\paragraph{Premises and conventions.}
SI units are used, the electron charge is $-e$, and $f(E)=1/(e^{E/k_BT}+1)$ is the Fermi function. The penetration depth $\lambda(T)$ is the decay length of a weak static magnetic field inside the superconductor, and $\lambda(0)=\lambda_L(0)$ is its London value at $T=0$. The results hold under the following premises.
\begin{itemize}
\item[(P1)] The electrons occupy one or more isotropic parabolic bands $i$, with mass $m_i$, density $n_i$ (both spins) and Fermi wave number $k_{Fi}$. The band energy $\xi$ is measured from the chemical potential. The field couples to the orbital motion, and the model has no interaction besides pairing.
\item[(P2)] Spin-singlet pairs form within each band and are treated in BCS mean-field theory. The gaps $\Delta_i(T)$ are independent of $\mathbf k$ and share one phase. Pairing acts for $|\xi|<\hbar\omega_c$, and we work to leading order in the weak-coupling limit $\Delta_i,\,k_BT\ll\hbar\omega_c\ll E_{Fi}$. Densities of states are then constants, and convergent integrals over $\xi$ extend to infinity.
\item[(P3)] The system is clean: there is no scattering, so $\mathbf k$ labels the states.
\item[(P4)] The field is static, the quasiparticles are in thermal equilibrium in the frame of the lattice, and the current is taken to first order in the vector potential $\mathbf A$.
\item[(P5)] The response is local: $\lambda(0)$ is much longer than $\hbar^2k_{Fi}/m_i\Delta_i(0)$ for each band, and the static response is taken at wave vector $\mathbf q\to0$.
\item[(P6)] The attraction that transfers a pair from band $j$ to band $i$ factorises, $V_{ij}=Va_ia_j$ with $V>0$ and $a_i>0$. For a single band this is no restriction.
\end{itemize}
The band index is dropped while a single band is being treated.

\paragraph{Which vector potential is meant.}
A pair has charge $-2e$, so the phase $\varphi$ of the gap and the vector potential enter the current through the gauge-invariant combination $\mathbf A+(\hbar/2e)\nabla\varphi$. We choose the gauge in which the gap is real and positive, and $\mathbf A$ then stands for this combination. The current found below is a constant times $\mathbf A$, so charge conservation, $\nabla\cdot\mathbf j=0$, requires $\nabla\cdot\mathbf A=0$. By (P5), $\mathbf A$ is treated as uniform while the current at a point is calculated.

\paragraph{The field shifts the energies and leaves the eigenvectors alone.}
To first order in $\mathbf A$ the kinetic energy $(\hbar\mathbf k+e\mathbf A)^2/2m$ changes $\xi_k$ into $\xi_k+D_{\mathbf k}$, where
\begin{equation}
D_{\mathbf k}=\frac{e\hbar}{m}\,\mathbf k\cdot\mathbf A=-D_{-\mathbf k}.
\end{equation}
Pairing mixes an electron in $\mathbf k\uparrow$ with a hole in $-\mathbf k\downarrow$. The energy of that hole is $-(\xi_k+D_{-\mathbf k})=-\xi_k+D_{\mathbf k}$: the shift changes sign once for the reversed momentum and once more for the hole. In the basis $(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})$ the mean-field Hamiltonian is therefore
\begin{equation}
H_{\mathbf k}=\begin{pmatrix}\xi_k+D_{\mathbf k}&\Delta\\ \Delta&-\xi_k+D_{\mathbf k}\end{pmatrix}.
\label{eq:H}
\end{equation}
The field multiplies the unit matrix. The eigenvalues are $D_{\mathbf k}\pm E_k$ with $E_k=\sqrt{\xi_k^2+\Delta^2}$, and the eigenvectors are those at zero field: $(u_k,v_k)$ for the upper sign and $(-v_k,u_k)$ for the lower, with
\begin{equation}
u_k^2=\frac12\Big(1+\frac{\xi_k}{E_k}\Big),\qquad v_k^2=\frac12\Big(1-\frac{\xi_k}{E_k}\Big),\qquad u_kv_k=\frac{\Delta}{2E_k}.
\end{equation}

\paragraph{Where the coherence factors have gone.}
A transverse field of wave vector $\mathbf q$ connects $\mathbf k$ with $\mathbf k'=\mathbf k+\mathbf q$, again through the unit matrix. Its matrix elements are thus proportional to scalar products of eigenvectors: $u_ku_{k'}+v_kv_{k'}$ for scattering a quasiparticle, and $u_kv_{k'}-v_ku_{k'}$ for creating two. As $\mathbf q\to0$ the first tends to one and the second to zero, while the energy needed to create two quasiparticles stays at or above $2\Delta$. Pair breaking therefore drops out of the local response, and what remains is a redistribution of thermal quasiparticles.

To find that redistribution, read the occupation $\nu_{\mathbf k}$ of the electron state $\mathbf k\uparrow$ from the upper left element of the matrix $f(H_{\mathbf k})$. With $f(-E)=1-f(E)$, and with subscripts suppressed on the right,
\begin{equation}
\nu_{\mathbf k}=u^2f(E+D)+v^2\,[1-f(E-D)].
\end{equation}
The same holds for the other spin. Reversing $\mathbf k$ reverses $D$, so
\begin{equation}
\nu_{\mathbf k}-\nu_{-\mathbf k}=(u^2+v^2)\,[f(E+D)-f(E-D)]=2Df'(E)+O(D^3).
\label{eq:odd}
\end{equation}
The scattering coherence factor appears here as $u^2+v^2=1$.

\paragraph{Why the gap need not be recalculated in the field.}
The pair amplitude, defined as minus the off-diagonal element of $f(H_{\mathbf k})$, is
\begin{equation}
\frac{\Delta}{2E}\,[1-f(E+D)-f(E-D)]=\frac{\Delta}{2E}\tanh\frac{E}{2k_BT}+O(D^2).
\label{eq:pair}
\end{equation}
It is even in $D$, so the self-consistent gap has no term linear in $\mathbf A$. The sum $\nu_{\mathbf k}+\nu_{-\mathbf k}$ is also even in $D$, so the chemical potential at fixed density has none either. Both keep their zero-field values in linear response.

\paragraph{The two parts of the current.}
The velocity of an electron is $(\hbar\mathbf k+e\mathbf A)/m$. Summing over both spins in a volume $\Omega$, and combining $\mathbf k$ with $-\mathbf k$ in the term containing $\hbar\mathbf k$, gives
\begin{equation}
\mathbf j=-\frac{ne^2}{m}\,\mathbf A-\frac{e}{\Omega}\sum_{\mathbf k}\frac{\hbar\mathbf k}{m}\,(\nu_{\mathbf k}-\nu_{-\mathbf k}).
\end{equation}
The first, diamagnetic, term counts all electrons and does not depend on temperature. In the second, paramagnetic, term we insert Eq.~\eqref{eq:odd}. The factor $f'(E)$ confines the sum to the neighbourhood of the Fermi surface, where the angular average of $\mathbf k(\mathbf k\cdot\mathbf A)$ is $k_F^2\mathbf A/3$. With the density of states per spin and volume, $N=mk_F/2\pi^2\hbar^2$,
\begin{equation}
\mathbf j=-\frac{ne^2}{m}\,\mathbf A+\frac{2Ne^2\hbar^2k_F^2}{3m^2}\,\mathbf A\int_{-\infty}^{\infty}d\xi\,[-f'(E)].
\end{equation}
Since $n=k_F^3/3\pi^2$, the combination $2N\hbar^2k_F^2/3m^2$ equals $n/m$. The two terms thus have the same prefactor, and
\begin{equation}
\mathbf j=-\frac{ne^2}{m}\,(1-Y)\,\mathbf A,
\label{eq:j}
\end{equation}
where the Yosida function is
\begin{equation}
Y=\int_{-\infty}^{\infty}d\xi\,[-f'(E)]=\int_0^\infty\frac{dy}{\cosh^2\sqrt{y^2+x^2/4}},\qquad x=\frac{\Delta(T)}{k_BT}.
\label{eq:Y}
\end{equation}
The second form uses $-f'(E)=1/[4k_BT\cosh^2(E/2k_BT)]$ and $y=\xi/2k_BT$. The derivative of $f$ is taken with respect to $E$, whereas the integral runs over $\xi$.

At $x=0$ the integral is that of $1/\cosh^2y$, so $Y=1$: the two currents cancel, and the normal state has no Meissner effect. The integrand falls monotonically to zero as $x$ grows, and so does $Y$. At $T=0$ the whole diamagnetic current survives, whatever the size of the gap.

\paragraph{From the current to a length, and what is added over bands.}
Each band obeys Eq.~\eqref{eq:j} with its own $x_i=\Delta_i(T)/k_BT$ and $Y_i=Y(x_i)$. All bands see the same $\mathbf A$, so their currents add. The curl of Amp\`ere's law $\nabla\times\mathbf B=\mu_0\mathbf j$, with $\mathbf B=\nabla\times\mathbf A$ and $\nabla\cdot\mathbf B=0$, gives
\begin{equation}
\nabla^2\mathbf B=\frac{\mathbf B}{\lambda^2},\qquad \frac1{\lambda^2(T)}=\mu_0e^2\sum_i\frac{n_i}{m_i}\,(1-Y_i).
\end{equation}
In a half-space $z>0$ a field parallel to the surface then decays as $e^{-z/\lambda}$. Dividing by the value at $T=0$ yields the central result,
\begin{equation}
\rho(T)\equiv\frac{\lambda^2(0)}{\lambda^2(T)}=1-\sum_iw_iY_i,\qquad w_i=\frac{n_i/m_i}{\sum_jn_j/m_j}.
\label{eq:rho}
\end{equation}
For one band it reads $\lambda^2(0)/\lambda^2(T)=1-Y(T)$. For several bands the additive quantity is $\lambda^{-2}$, and the weights are the shares of the bands in $\lambda^{-2}(0)$. Premise (P6) has not been used so far.

\paragraph{The gap that goes into $Y$.}
Summing the pair amplitude \eqref{eq:pair} over the pairing shell of each band gives the gap equations
\begin{equation}
\Delta_i=\sum_jV_{ij}N_j\Delta_j\,I(\Delta_j,T),\qquad I(\Delta,T)=\int_0^{\hbar\omega_c}\frac{d\xi}{E}\tanh\frac{E}{2k_BT}.
\end{equation}
By (P6) the right side is $a_i$ times a factor common to all bands. Hence $\Delta_i(T)=d(T)\,\Delta_{i0}$, with $\Delta_{i0}=\Delta_i(0)\propto a_i$ and a single function $d(T)$. The equations reduce to one,
\begin{equation}
\sum_jp_j\,I(\Delta_j,T)=\frac1g,\qquad p_j=\frac{N_j\Delta_{j0}^2}{\sum_lN_l\Delta_{l0}^2},
\label{eq:gap}
\end{equation}
where $g=V\sum_jN_ja_j^2$ is independent of temperature. The pairing weights $p_j$ sum to one, as the current weights $w_i$ do, but they are built from different quantities.

Write $\tanh(E/2k_BT)=1-2f(E)$ and substitute $\xi=\Delta\sinh\theta$, so that $E=\Delta\cosh\theta$ and $d\xi/E=d\theta$. For a large cutoff,
\begin{equation}
I(\Delta,T)=\ln\frac{2\hbar\omega_c}{\Delta}-J(x),\qquad J(x)=\int_0^\infty\frac{2\,d\theta}{e^{x\cosh\theta}+1}.
\end{equation}
At $T=0$ the term $J$ vanishes. Subtracting Eq.~\eqref{eq:gap} at $T=0$ from the same equation at $T$ removes both $g$ and the cutoff:
\begin{equation}
\ln d+\sum_jp_j\,J\Big(\frac{d\,\Delta_{j0}}{k_BT}\Big)=0.
\label{eq:d}
\end{equation}
For zero gap we use the standard integral $\int_0^L dy\,\tanh y/y\to\ln(4e^\gamma L/\pi)$ for large $L$, with Euler's constant $\gamma$. It gives $I(0,T)=\ln(2e^\gamma\hbar\omega_c/\pi k_BT)$. Equating the left side of Eq.~\eqref{eq:gap} at $T_c$ to its value at $T=0$ fixes the transition temperature,
\begin{equation}
k_BT_c=\frac{e^\gamma}{\pi}\prod_j\Delta_{j0}^{\,p_j}.
\label{eq:Tc}
\end{equation}
For one band, with gap $\Delta_0$ at $T=0$, the ratio $\Delta_0/k_BT_c$ is $\pi/e^\gamma$, or 1.76.

\paragraph{Low temperature: the origin of the square root.}
For $E>0$ the Fermi function is a geometric series in $e^{-E/k_BT}$, and differentiating it gives
\begin{equation}
-f'(E)=\frac1{k_BT}\sum_{l=1}^\infty(-1)^{l+1}\,l\,e^{-lE/k_BT}.
\end{equation}
Insert this in Eq.~\eqref{eq:Y} with $\xi=\Delta\sinh\theta$. Each term is a modified Bessel function, $K_s(z)=\int_0^\infty d\theta\,\cosh(s\theta)\,e^{-z\cosh\theta}$, of order one:
\begin{equation}
Y=2x\sum_{l=1}^\infty(-1)^{l+1}\,l\,K_1(lx).
\end{equation}
For large $x$ the terms with $l\ge2$ are smaller than the first by a factor of order $e^{-x}$. The expansion $K_1(x)=\sqrt{\pi/2x}\,e^{-x}[1+3/(8x)+O(x^{-2})]$ then gives
\begin{equation}
Y=\sqrt{2\pi x}\;e^{-x}\Big[1+\frac{3}{8x}+O(x^{-2})\Big].
\label{eq:Ylow}
\end{equation}
The prefactor can be read off the bottom of the spectrum, where $E\simeq\Delta+\xi^2/2\Delta$. The Gaussian integral over $\xi$ supplies a width $\sqrt{2\pi\Delta k_BT}$, and $-f'$ supplies a height $e^{-x}/k_BT$.

\paragraph{Why $\Delta(0)$ may stand in the exponent.}
A shift of the gap is multiplied by $1/k_BT$ in the exponent, so this replacement needs a bound. Dropping the $1$ in the denominator of $J$ shows that $J(x)<2K_0(x)\simeq\sqrt{2\pi/x}\,e^{-x}$. By Eq.~\eqref{eq:d}, $1-d\le-\ln d$ is then exponentially small in $1/T$. The error made in $x_i$, namely $(1-d)\Delta_{i0}/k_BT$, is exponentially small too, and replacing $\Delta_i(T)$ by $\Delta_{i0}$ leaves the displayed terms of Eq.~\eqref{eq:Ylow} unchanged.

\paragraph{Where the factor one half enters.}
Equation~\eqref{eq:rho} gives $\lambda(T)/\lambda(0)=\rho^{-1/2}$, which is $1+\frac12\sum_iw_iY_i$ to first order in the $Y_i$. The half turns $\sqrt{2\pi x}$ into $\sqrt{\pi x/2}$. For one band, with $\delta\lambda=\lambda(T)-\lambda(0)$,
\begin{equation}
\frac{\delta\lambda}{\lambda(0)}\simeq\sqrt{\frac{\pi\Delta_0}{2k_BT}}\;e^{-\Delta_0/k_BT},\qquad k_BT\ll\Delta_0.
\label{eq:low1}
\end{equation}
With several distinct gaps, the ratio of any other $Y_i$ to that of the band with the smallest gap vanishes exponentially as $T\to0$. Labelling that band $s$,
\begin{equation}
\frac{\delta\lambda}{\lambda(0)}\simeq w_s\sqrt{\frac{\pi\Delta_{s0}}{2k_BT}}\;e^{-\Delta_{s0}/k_BT}.
\label{eq:low2}
\end{equation}
The smallest gap sets the exponent, and the current weight of its band reduces the amplitude.

\paragraph{Near $T_c$: an identity that links $Y$ to the gap equation.}
Here $Y$ is close to one, so we first isolate the difference $1-Y$. Define $F(E)=\tanh(E/2k_BT)/E$, the integrand of $I$. Differentiating $EF=1-2f$ gives $-2f'=F+EF'$. At fixed $\Delta$ one also has $\partial(\xi F)/\partial\xi=F+\xi^2F'/E$. Subtracting, with $E^2-\xi^2=\Delta^2$,
\begin{equation}
-2f'(E)=\frac{\partial(\xi F)}{\partial\xi}+\frac{\Delta^2}{E}\,F'(E).
\end{equation}
Integrate over $\xi$ from $0$ to $\infty$. The left side gives $Y$. The total derivative gives one, because $\xi F$ rises from zero to one. Since $\partial F/\partial\Delta=\Delta F'/E$ at fixed $\xi$ and $T$,
\begin{equation}
1-Y=-\Delta^2\int_0^\infty\frac{d\xi}{E}\,F'(E)=-\Delta\,\frac{\partial I}{\partial\Delta}.
\label{eq:link}
\end{equation}
As $Y<1$ for $\Delta>0$, the function $I$ decreases with $\Delta$. Equation~\eqref{eq:d} therefore has at most one positive root at each temperature.

The partial-fraction series of the hyperbolic tangent reads $F=4k_BT\sum_{n\ge0}(\epsilon_n^2+E^2)^{-1}$, with Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$. Hence $F'/E=-8k_BT\sum_{n\ge0}(\epsilon_n^2+E^2)^{-2}$. All terms have one sign, so they may be integrated one by one with $\int_0^\infty d\xi\,(\xi^2+b^2)^{-2}=\pi/4b^3$:
\begin{equation}
1-Y=2\pi k_BT\sum_{n=0}^\infty\frac{\Delta^2}{(\epsilon_n^2+\Delta^2)^{3/2}}.
\end{equation}
For $\Delta\ll\pi k_BT$ the gap can be dropped from the denominators to leading order. With $\sum_{n\ge0}(2n+1)^{-3}=7\zeta(3)/8$, where $\zeta$ is the Riemann zeta function,
\begin{equation}
1-Y=2C\Delta^2+O(x^4),\qquad C=\frac{7\zeta(3)}{8\pi^2k_B^2T^2}.
\label{eq:Yhigh}
\end{equation}

\paragraph{Why the coefficient is 2, and when it is not.}
Integrating Eq.~\eqref{eq:link} with Eq.~\eqref{eq:Yhigh} gives $I(\Delta,T)=I(0,T)-C\Delta^2+O(x^4)$, with the same constant $C$. Since $1/g=I(0,T_c)$ and $I(0,T)-I(0,T_c)=\ln(T_c/T)$, Eq.~\eqref{eq:gap} becomes, to first order in $1-T/T_c$,
\begin{equation}
C\,d^2\sum_jp_j\Delta_{j0}^2=1-\frac{T}{T_c}.
\end{equation}
To the same order Eq.~\eqref{eq:rho} reads $\rho=2Cd^2\sum_iw_i\Delta_{i0}^2$. The product $Cd^2$ cancels between the two, and $\zeta(3)$ with it:
\begin{equation}
\rho\simeq2R\Big(1-\frac{T}{T_c}\Big),\qquad R=\frac{\sum_iw_i\Delta_{i0}^2}{\sum_jp_j\Delta_{j0}^2}.
\label{eq:high2}
\end{equation}
For one band, or for equal gaps, $R=1$ and
\begin{equation}
\lambda(T)\simeq\frac{\lambda_L(0)}{\sqrt{2(1-T/T_c)}},\qquad 1-\frac{T}{T_c}\ll1.
\label{eq:high1}
\end{equation}
The 2 is the power of $\Delta$ in the expansion of $I$, brought down by $\Delta\,\partial/\partial\Delta$. With unequal gaps the exponent $-1/2$ survives, but the amplitude is multiplied by $R^{-1/2}$, because the current and the gap equation average the squared gaps with different weights.

Compared with the full integral \eqref{eq:Y}, the two limiting forms of $Y$ together cover most of the range of $x=\Delta(T)/k_BT$, as the figure shows. The parabola of Eq.~\eqref{eq:Yhigh}, cut off at zero in the plot, follows $Y$ for $x$ below about 1 and then falls too fast, while the leading term $\sqrt{2\pi x}\,e^{-x}$ of Eq.~\eqref{eq:Ylow} stays close to $Y$ for $x$ above about 2. The curves contain no other parameter, so each band, at its own $x_i$, has lost the fraction $Y(x_i)$ of its screening current.

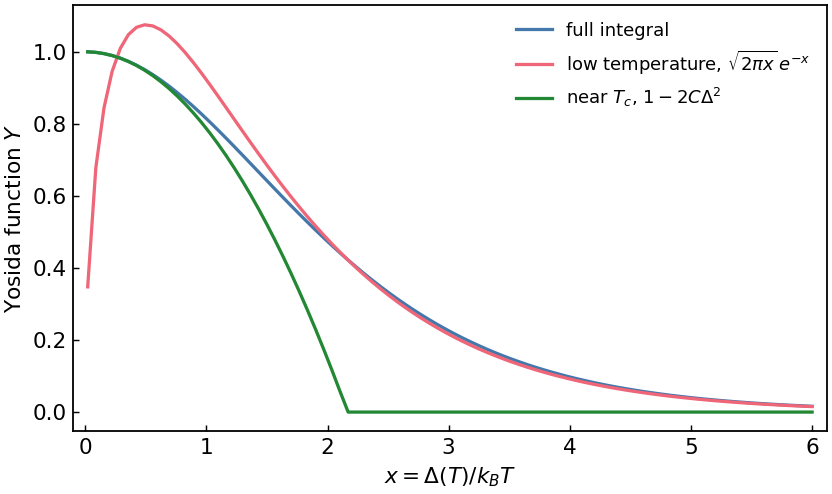

\paragraph{Numerical illustration: a two-gap model for MgB$_2$.}
Take two bands, labelled $\sigma$ and $\pi$, that obey (P1)--(P6). The zero-temperature gaps are assumed to be 7.1 meV for $\sigma$ and 2.3 meV for $\pi$. The density ratio $n_\pi/n_\sigma$ is assumed to be 1, and the mass ratio $m_\pi/m_\sigma$ is assumed to be 1.5. The overall scales of mass and density cancel from $\lambda(T)/\lambda(0)$. All numbers below are properties of this model, not measured properties of the compound.

The current weights $w_\sigma$ and $w_\pi$ are 0.60 and 0.40. Since $N_i\propto m_in_i^{1/3}$, the ratio $N_\pi/N_\sigma$ is 1.5, and the pairing weights $p_\sigma$ and $p_\pi$ are 0.864 and 0.136. Equation~\eqref{eq:Tc} gives a transition temperature of 40.1 K. Solving Eq.~\eqref{eq:d} for $d$, evaluating Eq.~\eqref{eq:Y} for each band and adding according to Eq.~\eqref{eq:rho} gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T/T_c$ & $d$ & $1-Y_\sigma$ & $1-Y_\pi$ & $\rho$ & $\lambda(T)/\lambda(0)$\\
\hline
0.1 & 1.000 & 1.000 & 0.991 & 0.997 & 1.002\\
0.2 & 0.994 & 1.000 & 0.825 & 0.930 & 1.037\\
0.4 & 0.948 & 0.955 & 0.386 & 0.727 & 1.173\\
0.6 & 0.852 & 0.759 & 0.168 & 0.523 & 1.383\\
0.8 & 0.657 & 0.424 & 0.061 & 0.279 & 1.893\\
0.95 & 0.349 & 0.112 & 0.013 & 0.072 & 3.718\\
\hline
\end{tabular}
\end{center}

Because $Y$ decreases with $x$, the $\pi$ band has lost the larger fraction of its screening current at each temperature. In the first row the temperature is 4.01 K and $\Delta_{\pi0}/k_BT$ is 6.66. There Eq.~\eqref{eq:low2} gives a relative increase $\delta\lambda/\lambda(0)$ of 0.166\,\%. Including the term $3/(8x)$ of Eq.~\eqref{eq:Ylow} raises it to 0.175\,\%, and the full integrals give 0.175\,\%.

Near the transition, Eq.~\eqref{eq:high2} applies with $R$ equal to 0.731, so the slope of $\rho$ against $1-T/T_c$ is 1.46 in place of 2. For the last row this linear law gives a value of 0.0731 for $\rho$, against 0.0724 from the full integrals. As $T\to T_c$, the penetration depth of the model exceeds the one-band expression \eqref{eq:high1}, taken with the same $\lambda_L(0)$ and $T_c$, by a factor of 1.17.